\section*{Transverse heating by thermal vibrations of an atomic string}

\paragraph{What the symbols mean.}
A non-relativistic ion of mass $M$, speed $v$ and constant energy $E=Mv^2/2$ moves at a small angle to a string of atoms with spacing $d$ along $z$. Its transverse position, measured from the string axis, is $\mathbf r=(x,y)$, its transverse momentum is $\mathbf p$, and its slope is $\boldsymbol\psi=\mathbf p/(Mv)$. Each atom acts through a central potential $V$, and the continuum potential of the static string is
\begin{equation}
U(r)=\frac1d\int_{-\infty}^{\infty}V\!\left(\sqrt{r^2+z^2}\right)\mathrm dz .
\label{eq:U}
\end{equation}
Atom $n$ has a transverse displacement $\mathbf u_n$ that stays fixed while the ion passes. The displacements are independent, symmetrically distributed about zero, and obey
\begin{equation}
\langle u_{n,i}\,u_{m,j}\rangle=u_1^2\,\delta_{nm}\delta_{ij}.
\label{eq:cov}
\end{equation}
The indices $i,j,k$ run over $x,y$ and are summed when repeated; on $U$ they denote derivatives. Thus $u_1$ is the rms displacement along one axis, and the mean square in the transverse plane is $2u_1^2$. The result to be derived is that, for $r\gg u_1$, the mean of the transverse energy $E_t$, kinetic plus potential, grows at the rate
\begin{equation}
\frac{\mathrm dE_t}{\mathrm dz}=R(r)=\frac{d\,u_1^2}{4E}\,G(r),\qquad
G(r)=U''(r)^2+\left(\frac{U'(r)}{r}\right)^2 .
\label{eq:result}
\end{equation}

\paragraph{Why the bracket has two terms.}
With $\hat r_i=r_i/r$, differentiating $U_i=U'\hat r_i$ gives
\begin{equation}
U_{ij}=U''\,\hat r_i\hat r_j+\frac{U'}{r}\left(\delta_{ij}-\hat r_i\hat r_j\right),
\qquad U_{ij}U_{ij}=G .
\label{eq:hess}
\end{equation}
The second equality holds because the two tensors are orthogonal projectors, each of unit trace. A displacement along $\mathbf r$ changes the magnitude of the force and supplies $U''$. A displacement perpendicular to $\mathbf r$ turns the force and supplies $U'/r$.

\subsection*{First route: adding up the kicks}

\paragraph{Why one atom's kick contains the string potential.}
Take the path as straight during one collision and integrate the transverse force over the time $\mathrm dz/v$. By \eqref{eq:U}, atom $n$ transfers the momentum
\begin{equation}
\Delta\mathbf p_n=-\frac1v\,\nabla\!\int_{-\infty}^{\infty}V\!\left(\sqrt{|\mathbf r-\mathbf u_n|^2+z^2}\right)\mathrm dz
=-\frac dv\,\nabla U(|\mathbf r-\mathbf u_n|).
\label{eq:kick}
\end{equation}
A displacement of the atom along $z$ drops out, since it shifts the variable of an integral over the whole line.

\paragraph{Why the mean kick does not heat.}
Averaging \eqref{eq:kick} over $\mathbf u_n$ gives $-(d/v)\nabla\bar U$, where
\begin{equation}
\bar U(r)=\langle U(|\mathbf r-\mathbf u_n|)\rangle=U+\tfrac12u_1^2\,\nabla^2U+\dots
\end{equation}
If $\nabla\bar U$ changes little over the transverse step $\psi d$ between atoms, the mean kicks merge into the continuous force $-\nabla\bar U$. This force conserves $E_t=p^2/2M+\bar U$. The correction to $U$ is of the same order in $u_1$ as the heating, and including it in the definition of $E_t$ removes it from the rate.

\paragraph{What remains of the kick.}
Subtract the mean from \eqref{eq:kick} and expand to first order in the displacement:
\begin{equation}
\delta p_i=\frac dv\,U_{ij}\,u_{n,j}.
\end{equation}
This impulse acts at fixed $\mathbf r$, so it leaves the potential energy unchanged and gives
\begin{equation}
\Delta E_t=\frac{\mathbf p\cdot\delta\mathbf p}{M}+\frac{|\delta\mathbf p|^2}{2M}.
\label{eq:dE}
\end{equation}

\paragraph{Where independence enters.}
The values of $\mathbf r$ and $\mathbf p$ with which the ion reaches atom $n$ are determined by the earlier atoms. They are therefore independent of $\mathbf u_n$, and the first term of \eqref{eq:dE} averages to zero. By \eqref{eq:cov} and \eqref{eq:hess}, the second term has the mean
\begin{equation}
\langle\Delta E_t\rangle=\frac{d^2}{2Mv^2}\,U_{ij}U_{ik}\,u_1^2\,\delta_{jk}
=\frac{d^2u_1^2}{4E}\,G(r).
\end{equation}
The ion meets one atom per length $d$, and division by $d$ gives \eqref{eq:result}. The mass has cancelled through $2Mv^2=4E$.

\subsection*{Second route: energy diffusion and Liouville's theorem}

\paragraph{The string as a randomly bent line.}
Replace the atoms by a continuous string whose axis is displaced by $\mathbf u(z)=\mathbf u_n$ along the $n$th segment of length $d$. The transverse motion then follows the Hamiltonian $p^2/2M+U(|\mathbf r-\mathbf u(z)|)$, with $z=vt$. On this route take $E_t=p^2/2M+U(r)$. It differs from the earlier definition by a function of position, which does not accumulate with depth.

Let $U$ decrease with $r$. Represent the other strings by a boundary at $r=r_0$ that returns the ion with $E_t$ and phase-space volume conserved. Assume that the ensemble of ions stays uniformly spread over each shell of constant $E_t$.

\paragraph{What uniform on a shell means in two dimensions.}
The ion reaches the ring $r_E<r<r_0$, where $U(r_E)=E_t$. At each point the momenta with energy below $E_t$ fill a disc of area $2\pi M(E_t-U)$. The phase-space volume and its derivative are
\begin{equation}
\Gamma=2\pi M\int_{r_E}^{r_0}(E_t-U)\,2\pi r\,\mathrm dr,\qquad
\frac{\mathrm d\Gamma}{\mathrm dE_t}=2\pi M A,\qquad A=\pi(r_0^2-r_E^2).
\label{eq:gamma}
\end{equation}
Each element of area contributes equally to $\mathrm d\Gamma/\mathrm dE_t$, so the positions are uniform over the ring. The directions are isotropic and $\psi^2=(E_t-U)/E$, so at a given position
\begin{equation}
\langle\psi_i\psi_k\rangle=\delta_{ik}\,\frac{E_t-U}{2E}.
\label{eq:iso}
\end{equation}

\paragraph{The spread of $E_t$ needs no second-order term.}
To first order, the bend adds the force $U_{ij}u_j$. Its work per unit depth is
\begin{equation}
\frac{\mathrm dE_t}{\mathrm dz}=h_j\,u_j(z),\qquad h_j=\psi_iU_{ij},
\end{equation}
with $h_j$ taken along the unperturbed path. If $h_j$ changes little within a segment, the change of $E_t$ over many segments is $d\sum_nh_j(z_n)u_{n,j}$. By \eqref{eq:cov} its mean square is
\begin{equation}
\langle(\Delta E_t)^2\rangle=d^2u_1^2\sum_nh_j(z_n)h_j(z_n)=d\,u_1^2\int h_jh_j\,\mathrm dz .
\label{eq:var}
\end{equation}
Average over the shell with \eqref{eq:iso} and \eqref{eq:hess}. The mean-square change per unit depth, $D(E_t)$, then satisfies
\begin{equation}
AD=\frac{d\,u_1^2}{2E}\int_{r_E}^{r_0}(E_t-U)\,G\,2\pi r\,\mathrm dr .
\label{eq:AD}
\end{equation}

\paragraph{Why the spread fixes the drift.}
For small, uncorrelated changes of $E_t$, its distribution $g(E_t,z)$ obeys the Fokker--Planck equation
\begin{equation}
\frac{\partial g}{\partial z}=-\frac{\partial J}{\partial E_t},\qquad
J=\mu g-\frac12\frac{\partial(Dg)}{\partial E_t},
\end{equation}
where $\mu$ is the mean change of $E_t$ per unit depth. For each realisation of $\mathbf u(z)$ the motion is Hamiltonian, so by Liouville's theorem a uniform phase-space density stays uniform. By \eqref{eq:gamma} that density corresponds to $g\propto A$, which must therefore be stationary, with $J$ independent of $E_t$. No flux crosses the lowest energy $U(r_0)$, so this constant is zero and
\begin{equation}
\mu=\frac{1}{2A}\frac{\mathrm d(AD)}{\mathrm dE_t}.
\label{eq:drift}
\end{equation}

\paragraph{From the shell back to a point.}
Differentiate \eqref{eq:AD}. The moving limit contributes nothing, because $E_t-U$ vanishes at $r_E$. Hence
\begin{equation}
\mu=\frac1A\int_{r_E}^{r_0}\frac{d\,u_1^2}{4E}\,G(r)\,2\pi r\,\mathrm dr .
\label{eq:mu}
\end{equation}
A heating rate $R(r)$ that depends on position alone must reproduce this as its area average, $A\mu=\int_{r_E}^{r_0}R\,2\pi r\,\mathrm dr$, for every $r_E$. Differentiating both expressions for $A\mu$ with respect to $r_E$ gives $R=d\,u_1^2G/(4E)$, which is \eqref{eq:result}.

\subsection*{What each route assumes}

\paragraph{Premises they share.}
Both treat the ion classically, at constant $E$, with no transverse force from the string other than that derived from $V$. Both use small angles, frozen displacements, a step $\psi d$ short compared with the distance over which the force changes, and an expansion in $\mathbf u_n$. That expansion excludes encounters in which an atom is displaced as far as the ion's path.

\paragraph{Premises of the first route.}
It needs straight-line impulses and the independence of each displacement from those met earlier. It assumes no distribution of ion positions or directions, so it gives the rate at a point directly. The heating comes from the quadratic term of \eqref{eq:dE}.

\paragraph{Premises of the second route.}
It needs Hamiltonian motion, uniform filling of each shell, and changes of $E_t$ small enough for the Fokker--Planck equation. It yields a shell average, and the local form takes the further premise that the rate is a function of position. It works with the energy change linear in the displacement and obtains the heating from \eqref{eq:drift}. Independence enters through \eqref{eq:var}: if instead $\langle u_{n,i}u_{n+m,j}\rangle=C_m\delta_{ij}$, with a range over which $h_j$ changes little, the double sum replaces $u_1^2$ by $\sum_{m=-\infty}^{\infty}C_m$.

\paragraph{How far above $u_1$ the distance must lie.}
Carry the expansion of \eqref{eq:kick} to third order and take Gaussian fourth moments. The product of the linear and cubic terms and the variance of the quadratic term change $u_1^2G$ into $u_1^2G+u_1^4Q$, with
\begin{equation}
\begin{aligned}
Q&=U_{ij}U_{ijkk}+\tfrac12U_{ijk}U_{ijk}\\
&=U''L''+\frac{U'L'}{r^2}+\frac12(U''')^2+\frac32\left[\left(\frac{U'}{r}\right)'\right]^2,
\qquad L=U''+\frac{U'}{r}.
\end{aligned}
\end{equation}
The next term relative to the leading one is $\eta=u_1^2Q/G$. It equals $4u_1^2/r^2$ for $U\propto\ln r$ and $\tfrac{112}{5}u_1^2/r^2$ for $U\propto r^{-2}$. The condition $r\gg u_1$ thus stands for $\eta\ll1$, which asks for a larger distance in the steeper potential.

\subsection*{The premises in numbers}

\paragraph{A model for boron along Si $\langle110\rangle$.}
Take $E=$ 150 keV and $T=$ 300 K, with atomic numbers $Z_1=$ 5 and $Z_2=$ 14 and masses $M=$ 11 amu and $M_2=$ 28.09 amu. The model string has an assumed spacing $d=$ 3.8 \AA{} and an assumed cell radius $r_0=$ 1.3 \AA. Its assumed potential is Lindhard's form,
\begin{equation}
U=K\ln\!\left(1+\frac{b^2}{r^2}\right),\qquad
K=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0d},\qquad
b=\frac{\sqrt3\,(9\pi^2/128)^{1/3}a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},
\end{equation}
where $a_0$ is the Bohr radius. This gives $K=$ 265 eV, $b=$ 0.275 \AA{} and
\begin{equation}
G=\frac{8K^2b^4\,(5r^4+4r^2b^2+b^4)}{r^4(r^2+b^2)^4}.
\end{equation}
The atoms are taken as independent, each with the amplitude of the Debye model,
\begin{equation}
u_1^2=\frac{3\hbar^2}{2M_2k_B\Theta}\int_0^1s\coth\!\left(\frac{\Theta s}{2T}\right)\mathrm ds .
\end{equation}
The compiled Debye temperature of silicon, $\Theta=$ 645 K (R{\aa}sander 2015), gives $u_1=$ 0.0648 \AA. The following values belong to this model.

\begin{center}
\begin{tabular}{cccc}
$r$ (\AA) & $U$ (eV) & $R$ (meV/nm) & $\eta$\\
\hline
0.6 & 50.4 & 139 & 0.18\\
0.8 & 29.5 & 17.8 & 0.12\\
1.0 & 19.3 & 3.37 & 0.081\\
1.2 & 13.5 & 0.840 & 0.059
\end{tabular}
\end{center}

In the first row $r/u_1=$ 9.3, and the next term is 18\% of the leading one.

The distance $r$ from the string is varied in the figure, which shows $R$, its two terms and the corrected rate $R(1+\eta)$ for this model at $E=$ 150 keV and $T=$ 300 K. The rate falls by more than three orders of magnitude over the range shown, and the change in the magnitude of the force, $(U'')^2$, supplies most of it throughout, while the turning of the force, $(U'/r)^2$, adds a smaller part. The next order in $u_1$ raises the rate by a fraction that grows toward the string.

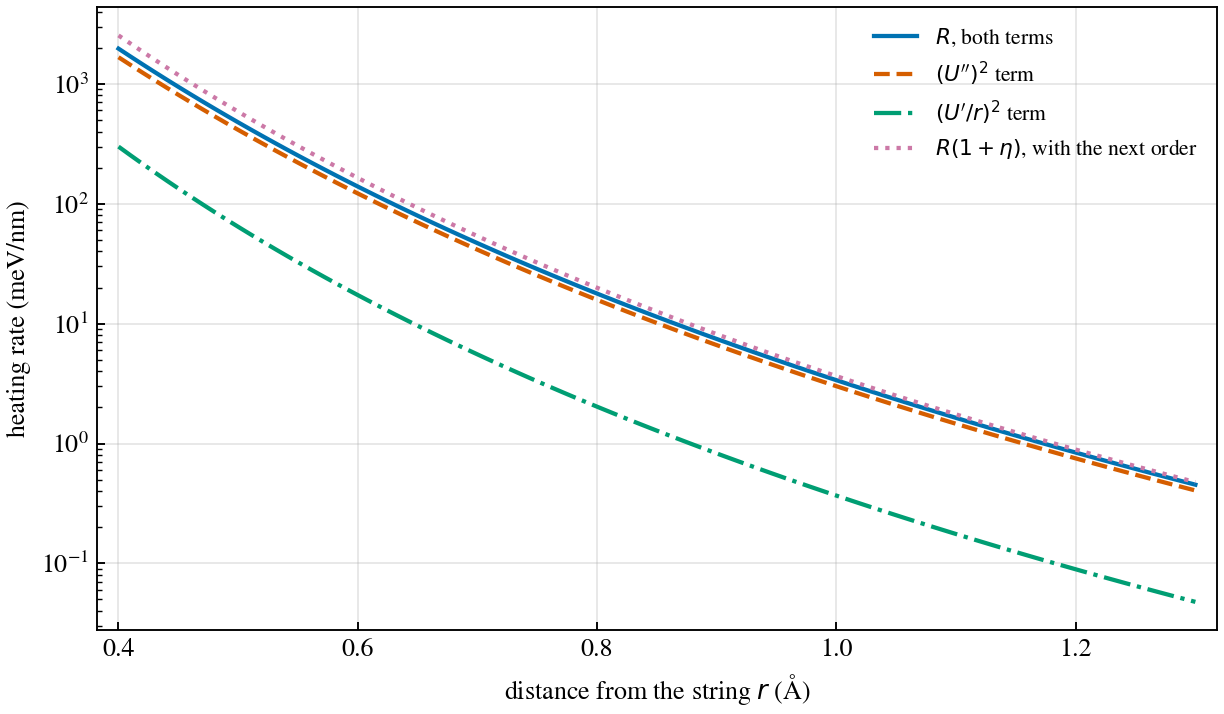

\paragraph{The small parameters on one shell.}
For $r_E=$ 0.6 \AA, equation \eqref{eq:mu} gives $\mu=$ 14.3 meV/nm. The largest slope, reached at $r_0$, is $\psi_0=$ 16.1 mrad, so the step ratio is $\psi_0d/r_E=$ 0.10. During the time $r_0/v$ a vibration at the Debye frequency $k_B\Theta/\hbar$ advances in phase by 0.0068 rad, which is the small parameter of the frozen displacements. Over the crossing length $\ell=2r_0/\psi_0=$ 16.2 nm, equation \eqref{eq:AD} gives an rms change $\sqrt{D\ell}=$ 2.4 eV. This is less than a tenth of the transverse energy above the bottom of the cell, $E_t-U(r_0)=$ 38.9 eV, and their ratio is the small parameter of the Fokker--Planck step.